**Lecturer:** Take a doped silicon wafer and its chuck as one plane equipotential electrode, driven to $-V$ relative to a nitrogen plasma at zero potential, with $V>0$. In the basic model, singly charged ions of density $n_0$ reach the surface and stay at rest, while cold electrons vacate $0<x<s$ without lag. Write $\rho=en_0$, in SI units. Poisson's equation, with zero field and potential at $s$, gives

$$|E|=\frac{\rho(s-x)}{\varepsilon_0},\qquad V=\frac{\rho s^2}{2\varepsilon_0}.$$

The magnitude of the electrode charge per area and its derivative are

$$Q=\varepsilon_0|E(0)|=\rho s=\sqrt{2\varepsilon_0\rho V},\qquad C=\frac{dQ}{dV}=\frac{\varepsilon_0}{s}.$$

The displacement current density is $C\,dV/dt$. At the final voltage $V_0$, call the values $s_0$ and $Q_0=\rho s_0$.

**Student:** But $C$ diverges at $V=0$. Shouldn't the charge diverge too?

**Lecturer:** No: $C\propto V^{-1/2}$ is integrable, and $\int_0^{V_0}C\,dV=Q_0$. The product $C(V_0)V_0$ gives $Q_0/2$, because $C$ was larger earlier in the rise.

### Dimensional analysis

**Student:** Could we have guessed the scaling?

**Lecturer:** Yes. From $Q,\varepsilon_0,\rho,V_0$ one can form a single independent dimensionless group, $Q^2/(\varepsilon_0\rho V_0)$. Hence $Q\propto\sqrt{n_0V_0}$; Poisson's equation supplies the factor $\sqrt2$. Electron temperature, a gap $d$, and a rise time $t_r$ with ion mass $M$ add three groups:

$$\frac{T}{V_0},\qquad \frac{d}{s_0},\qquad \theta=\omega t_r,$$

where $T=k_BT_e/e$ is in volts and $\omega=\sqrt{e\rho/(\varepsilon_0M)}$. We vary one group at a time.

### Voltage against temperature

**Student:** Warm electrons don't stop at a sharp edge.

**Lecturer:** Give them the Boltzmann density $n_0e^{\phi/T}$, keeping the ions fixed. One integration of Poisson's equation gives

$$Q^2=2\varepsilon_0\rho\left[V-T+Te^{-V/T}\right].$$

- For $V\gg T$: $Q\simeq\sqrt{2\varepsilon_0\rho V}\,[1-(T/V)/2]$.
- For $V\ll T$: $Q\simeq(\varepsilon_0V/\lambda_D)[1-(V/T)/6]$, with $\lambda_D=\sqrt{\varepsilon_0T/\rho}$.

The leading forms cross at $V=V_T$, where $V_T/T=2$. The capacitance at zero voltage is now finite, $\varepsilon_0/\lambda_D$.

### Density against gap

**Student:** At low density, $s_0$ grows without bound.

**Lecturer:** Put a counter-electrode at zero potential at $x=d$. With cold electrons, the sheath fills the gap when $n_0$ falls to $n_d=2\varepsilon_0V_0/(ed^2)$. Below that, integrating the field across the gap gives

$$Q=\frac{\varepsilon_0V_0}{d}+\frac{\rho d}{2}=\frac{\varepsilon_0V_0}{d}\left(1+\frac{n_0}{n_d}\right).$$

Above $n_d$, this model returns $Q_0$ without a gap correction. At fixed density, the same crossover lies at $V_d=\rho d^2/(2\varepsilon_0)$.

### Rise time

**Student:** And if the ions move?

**Lecturer:** Let $V=V_0t/t_r$. An ion from $x_0$ shifts by $\xi$ towards the electrode. Ions nearer the electrode start earlier and feel more field, so none overtakes, and

$$\ddot\xi=\omega^2(s-x_0).$$

Let $\xi_w$ be the shift of the ion just reaching the electrode. Integrating $|E|\,dx$ by parts, to first order in $\xi$,

$$V=\frac{\rho}{\varepsilon_0}\left[\frac{s^2}{2}-\int_0^s\xi\,dx_0\right].$$

Insert $s\simeq s_0\sqrt{t/t_r}$. The integral has second time derivative $\omega^2s^2/2$, so it reaches $\theta^2s_0^2/12$ at $t_r$. Likewise $\xi_w=4\theta^2s_0/15$. Therefore, to order $\theta^2$,

$$s=s_0\left(1+\frac{\theta^2}{12}\right),\qquad Q=\rho(s-\xi_w)=Q_0\left(1-\frac{11\theta^2}{60}\right).$$

**Student:** The sheath widens, yet $Q$ falls?

**Lecturer:** Collected ions carry $\rho\xi_w$. Adding it to $Q$ gives the total circuit charge $\rho s$, which rises.

For $\theta\to\infty$, use Child's law for ions uncovered by the moving edge:

$$\rho\frac{ds}{dt}=\frac49\varepsilon_0\sqrt{\frac{2e}{M}}\frac{V^{3/2}}{s^2}.$$

Integration gives $s=s_0(4\theta/15)^{1/3}$. Child's surface field $4V_0/(3s)$ then gives

$$Q\simeq\frac23Q_0\left(\frac{15}{4\theta}\right)^{1/3}.$$

The ion transit time divided by $t_r$ scales as $\theta^{-2/3}$, so the quasi-static premise holds in this limit. The leading fast and slow forms cross at $\theta=10/9$, or at density $n_\theta=(10/9)^2\varepsilon_0M/(e^2t_r^2)$.

### Numbers

**Student:** Where does our electrode sit?

**Lecturer:** Take 0.1 m² at 20 kV and ions of mass 28 amu. Assume $n_0=$ 10¹⁵ m⁻³, $T=$ 3 V, $d=$ 20 cm and $t_r=$ 50 ns.

| Model quantity | Value |
|---|---|
| $s_0$ | 4.70 cm |
| $AQ_0$ | 0.753 µC |
| $AC(V_0)$ | 18.8 pF |
| Mean displacement current, $AQ_0/t_r$ | 15.1 A |
| Voltage crossovers $V_T$, $V_d$ | 6 V, 362 kV |
| Density crossovers $n_d$, $n_\theta$ | 5.53 × 10¹³ m⁻³, 7.92 × 10¹⁵ m⁻³ |
| $\theta$ | 0.395 |
| Thermal reduction of $Q$ | 0.00750 % |
| Ion-motion reduction of $Q$ | 2.86 % |

The electrode lies between both pairs of crossovers. Within the basic model, quadrupling $V_0$ or $n_0$ doubles the displacement charge; the final capacitance halves in the first case and doubles in the second.

Below $n_d$ the charge levels off instead of following the square-root law of the basic model. The plot shows $AQ$ against $n_0$ for cold electrons, with $A=$ 0.1 m², $V_0=$ 20 kV, $d=$ 20 cm, $t_r=$ 50 ns and ions of mass 28 amu held fixed; the leading forms are simply joined at $n_d$ and $n_\theta$, so the kink at $n_\theta$ stands for a gradual change. Our electrode lies on the stretch where both curves coincide, while above $n_\theta$ ion motion puts the charge below the basic model.

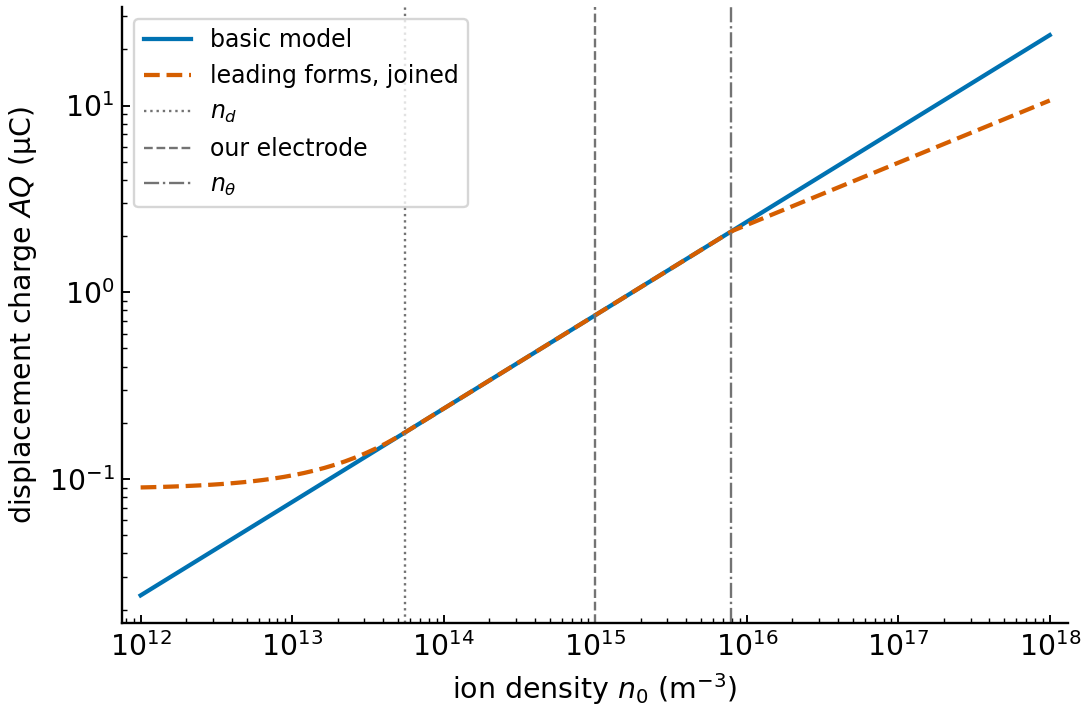

